# The specular–diffuse sum rule for two-dimensional islands

**Student:** The claim is that a surface with island coverage $\theta$, probed at the anti-Bragg condition, has a specular fraction $(1-2\theta)^2$ and a diffuse fraction $4\theta(1-\theta)$, whatever the islands look like. I doubt the last part. Many small islands have more edge than a few large ones. Why should they not scatter more?

**Lecturer:** We will derive the two fractions separately and see where the shapes drop out. There are four premises.

1. The crystal is a simple cubic lattice of identical, undisplaced cells with spacing $a$. A surface patch contains $N=L^2$ columns at positions $\mathbf R_j=a(x_j,y_j)$, with integers $x_j,y_j$ from $0$ to $L-1$. The patch repeats periodically in the plane.
2. The surface has two levels. The top cell of column $j$ lies at height $h_ja$, with $h_j=0$ or $1$. The coverage is $\theta=N^{-1}\sum_j h_j$.
3. Scattering is kinematic and coherent. At wavevector transfer $\mathbf q$, a cell at $\mathbf r$ contributes the amplitude $F(\mathbf q)e^{i\mathbf q\cdot\mathbf r}$, where $F$ is the structure factor of the cell, and these amplitudes add.
4. Attenuation multiplies the amplitude of a cell lying $p$ layers below the top of its own column by $e^{-\epsilon p}$, with $\epsilon>0$.

Write $\mathbf q=(\mathbf k,q_z)$, with $\mathbf k$ in the plane, and define the phase per layer $\phi=q_za$. The anti-Bragg condition means that $\phi$ is an odd multiple of $\pi$.

**Student:** The islands are one layer thick and sit on a semi-infinite crystal. How can the substrate be missing from the result?

**Lecturer:** It factors out. Summing down column $j$ gives a convergent geometric series,

$$\sum_{p=0}^{\infty}e^{i\phi(h_j-p)}e^{-\epsilon p}=\frac{e^{i\phi h_j}}{1-e^{-\epsilon-i\phi}} .$$

The amplitude per patch is therefore

$$A(\mathbf q)=C(\mathbf q)\sum_j s_j\,e^{i\mathbf k\cdot\mathbf R_j},\qquad s_j=e^{i\phi h_j},\qquad C(\mathbf q)=\frac{F(\mathbf q)}{1-e^{-\epsilon-i\phi}} .$$

The chemistry of the cell and the depth of the crystal are in the column factor $C$. The morphology is in the phase factors $s_j$.

**Student:** Then what are your fractions fractions of?

**Lecturer:** For $C\neq0$, define the normalised intensity

$$S(\mathbf k)=\frac{|A|^2}{N^2|C|^2}=\left|\frac1N\sum_j s_j\,e^{i\mathbf k\cdot\mathbf R_j}\right|^2 , \tag{1}$$

with $C$ evaluated at the same $\mathbf q$ as $A$. A flat surface has $S(\mathbf 0)=1$, so its specular intensity is our unit.

Periodic repetition confines the scattering to the grid $\mathbf k=(2\pi/La)(m,n)$ with integer $m,n$. Since $S$ has period $2\pi/a$ in each component of $\mathbf k$, we count one surface Brillouin zone, which holds $N$ grid points. At fixed $q_z$, the specular fraction is $S(\mathbf 0)$ and the diffuse fraction is the sum of $S$ over the other $N-1$ points.

## The specular fraction

**Student:** At $\mathbf k=\mathbf 0$ the positions disappear from equation (1), so I accept that the shapes do too.

**Lecturer:** What remains is the mean phase factor. A fraction $1-\theta$ of the columns has $s_j=1$ and a fraction $\theta$ has $s_j=e^{i\phi}$, so

$$\bar s=1-\theta+\theta e^{i\phi}.$$

Its squared modulus is $(1-\theta)^2+\theta^2+2\theta(1-\theta)\cos\phi$. Using $(1-\theta)^2+\theta^2=1-2\theta(1-\theta)$ and $1-\cos\phi=2\sin^2(\phi/2)$, we get

$$S_{\rm spec}=|\bar s|^2=1-4\theta(1-\theta)\sin^2\frac{\phi}{2}. \tag{2}$$

## The diffuse fraction

**Student:** If you now call the remainder diffuse, you have assumed the sum rule.

**Lecturer:** We calculate it independently. For an integer $d$, the geometric series $\sum_{m=0}^{L-1}e^{2\pi imd/L}$ equals $L$ when $d=0$ and vanishes when $0<|d|<L$. Applying this in both directions gives, within one zone,

$$\sum_j e^{i\mathbf k\cdot\mathbf R_j}=N\delta_{\mathbf k,\mathbf 0},\qquad \sum_{\mathbf k}e^{i\mathbf k\cdot(\mathbf R_j-\mathbf R_l)}=N\delta_{jl}. \tag{3}$$

Because $h_j$ is $0$ or $1$, we can write $s_j=1+(e^{i\phi}-1)h_j$. The deviation from the mean is then

$$u_j=s_j-\bar s=(e^{i\phi}-1)(h_j-\theta),\qquad \sum_j u_j=0 .$$

Let $U(\mathbf k)=N^{-1}\sum_j u_je^{i\mathbf k\cdot\mathbf R_j}$. By the first identity in (3), the constant $\bar s$ contributes nothing at a nonzero grid point, so there $S=|U|^2$. Also $U(\mathbf 0)=0$, so we may include the origin in the sum of $|U|^2$ without changing it. The second identity gives

$$S_{\rm diff}=\sum_{\mathbf k}|U|^2=\frac1{N^2}\sum_{j,l}u_ju_l^*\sum_{\mathbf k}e^{i\mathbf k\cdot(\mathbf R_j-\mathbf R_l)}=\frac1N\sum_j|u_j|^2. \tag{4}$$

This is Parseval's theorem for the lattice.

**Student:** The terms with $j\neq l$ told us whether two columns belong to the same level. They have all gone.

**Lecturer:** That is the step at which the shapes drop out. The surviving terms each involve a single column. Since $h_j^2=h_j$,

$$\frac1N\sum_j(h_j-\theta)^2=\theta-2\theta^2+\theta^2=\theta(1-\theta).$$

With $|e^{i\phi}-1|^2=4\sin^2(\phi/2)$, equation (4) becomes

$$S_{\rm diff}=4\theta(1-\theta)\sin^2\frac{\phi}{2}. \tag{5}$$

At the anti-Bragg condition $\sin^2(\phi/2)=1$, and equations (2) and (5) give

$$\boxed{S_{\rm spec}=(1-2\theta)^2,\qquad S_{\rm diff}=4\theta(1-\theta),\qquad S_{\rm spec}+S_{\rm diff}=1.} \tag{6}$$

We took no ensemble average, so this holds for each arrangement of islands that meets the premises. At half coverage the specular fraction vanishes and the whole weight is diffuse. Both fractions are unchanged by $\theta\to1-\theta$, so they do not distinguish islands from holes.

## Three objections

**Student:** Isn't the sum of one just conservation of photons?

**Lecturer:** No. The incident flux is not our unit, and we have divided out $|C|^2$. Apply the steps of equation (4) to $s_j$ itself:

$$\sum_{\mathbf k}S(\mathbf k)=\frac1N\sum_j|s_j|^2=1 .$$

The total is one because raising a column changes the phase of its amplitude and leaves the modulus alone. This argument holds for any integer heights. With more than two levels, $s_j=(-1)^{h_j}$ at the anti-Bragg condition, so equation (6) holds with $\theta$ replaced by the fraction of columns of odd height. Premise 2 is what makes that fraction the coverage.

**Student:** Your grid came from periodic repetition. For an isolated patch $\mathbf k$ is continuous, and I would have to integrate.

**Lecturer:** Then define $D(\mathbf k)=N^{-1}\sum_je^{i\mathbf k\cdot\mathbf R_j}$, the normalised amplitude of a flat patch. Equation (1) reads

$$S=|\bar s|^2|D|^2+|U|^2+2\,\mathrm{Re}\,(\bar s^*D^*U).$$

The first term is the specular peak, broadened by the size of the patch, and the second is the diffuse scattering. Integrate over the zone $|k_x|,|k_y|\le\pi/a$ with the measure $Na^2\,d^2k/(2\pi)^2$, which assigns unit weight to the area of one former grid cell. The orthogonality relation is

$$\frac{Na^2}{(2\pi)^2}\int_{\rm zone}e^{i\mathbf k\cdot(\mathbf R_j-\mathbf R_l)}\,d^2k=N\delta_{jl},$$

which has the same right side as the second identity in (3). Thus $|D|^2$ integrates to $1$, $|U|^2$ integrates to $N^{-1}\sum_j|u_j|^2$, and $D^*U$ integrates to $N^{-1}\sum_ju_j=0$. The cross term drops out and we recover equation (6).

**Student:** You still owe me the edges. They must show up somewhere.

**Lecturer:** They fix how far from the origin the diffuse weight lies. Return to the periodic grid, at the anti-Bragg condition. Multiplying the sum in equation (1) by $1-e^{ik_xa}$ replaces each $s_j$ by its difference from the neighbouring value along $x$. That difference has squared modulus $4$ across a step edge and is zero otherwise, while $|1-e^{ik_xa}|^2=4\sin^2(k_xa/2)$. Apply Parseval's theorem, add the same relation for $y$, and divide by $4$:

$$\sum_{\mathbf k}\left[\sin^2\frac{k_xa}{2}+\sin^2\frac{k_ya}{2}\right]S(\mathbf k)=\frac{N_e}{N}. \tag{7}$$

Here $N_e$ counts the edge segments of length $a$ in the patch. At fixed coverage, more edge raises this moment of $S$ and leaves the total diffuse weight unchanged.

## A quarter layer of SrTiO₃

**Student:** Show me two surfaces with the same coverage and different amounts of edge.

**Lecturer:** Take SrTiO₃ growing on SrTiO₃ at $\theta=1/4$, modelled by our four premises with steps one unit cell high. The compiled room-temperature lattice constant is $a$ = 3.905 Å (Zhang 2017). The first anti-Bragg point lies at $q_z=\pi/a$ = 8.05 nm⁻¹. Equation (6) gives a specular fraction of 0.250 and a diffuse fraction of 0.750.

For the morphology, assume square islands $w$ cells wide on a square array of period $2w$ cells, with $L$ a multiple of $2w$. The sum over islands vanishes unless $\mathbf k=k_1(\mu,\nu)$, where $k_1=\pi/(wa)$ and the integers $\mu,\nu$ run from $1-w$ to $w$. Since $s_j=1-2h_j$, the satellites away from the origin have the weights

$$S_{\mu\nu}=4G_\mu G_\nu,\qquad G_\mu=\left|\frac1{2w}\sum_{x=0}^{w-1}e^{i\pi\mu x/w}\right|^2 .$$

Summing the geometric series gives

$$G_0=\frac14,\qquad G_\mu=\frac{\sin^2(\pi\mu/2)}{4w^2\sin^2(\pi\mu/2w)}\quad(\mu\neq0).$$

At this coverage $4G_0^2=1/4$ equals the specular fraction, so the formula covers the origin too. Each island has $4w$ edge segments and occupies a repeat cell of $4w^2$ columns, so $N_e/N=1/w$. For two assumed widths, summing the satellites one by one gives these model results:

| Quantity | Small islands | Large islands |
|---|---|---|
| Assumed width $w$ (cells) | 5 | 50 |
| Island side $wa$ (nm) | 1.95 | 19.5 |
| Satellite spacing $k_1$ (nm⁻¹) | 1.61 | 0.161 |
| First satellite $S_{10}$ | 0.1047 | 0.1014 |
| Moment in equation (7) | 0.200 | 0.020 |
| Sum of all diffuse satellites | 0.750 | 0.750 |

**Student:** The edge lengths differ by a factor of 10, and the diffuse totals agree. But the satellites of the large islands lie close to the origin. What if my detector collects them along with the specular peak?

**Lecturer:** Then its reading is no longer $S_{\rm spec}$. Assume that it sums $S$ over $|k_x|,|k_y|\le K$, with $K$ = 0.25 nm⁻¹. For the small islands $k_1>K$, so it records the specular fraction 0.250. Inverting equation (6) on the branch $\theta\le1/2$ gives $\theta=(1-\sqrt{S_{\rm spec}})/2$ = 0.250, the actual coverage.

For the large islands $k_1<K<2k_1$, so the window contains the nine points with $\mu,\nu=-1,0,1$. It records

$$W=4\,(G_0+2G_1)^2 ,$$

which is 0.820. Taking $W$ for the specular fraction would give an apparent coverage of 0.047. The sum rule accounts for the discrepancy: the reading consists of 0.250 of specular weight and 0.570 of diffuse weight, and the remaining diffuse weight of 0.180 lies in the rest of the zone.

The same sum over the detector window can be taken for any $K$, and the figure shows the collected weight $W$ for islands of width $w$ = 5 and 50 cells, at $\theta=1/4$ and the anti-Bragg condition, counting one zone only. Both curves start at the specular fraction 0.250 and rise in steps as satellites enter the window, the first at $K=k_1$, which lies 10 times farther out for the small islands. Both reach $1$ when the window fills the zone: the edges decide where the diffuse weight lies, while its total is 0.750 for either surface.

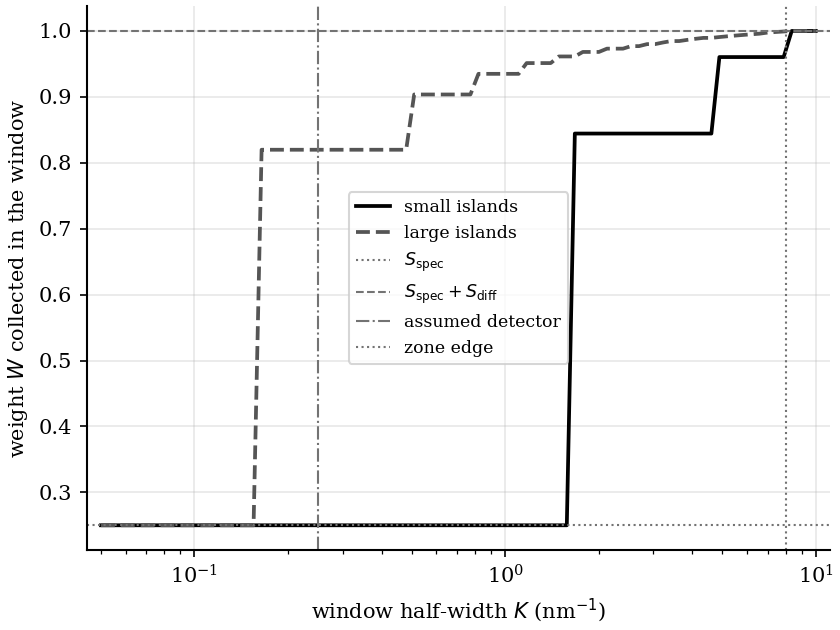

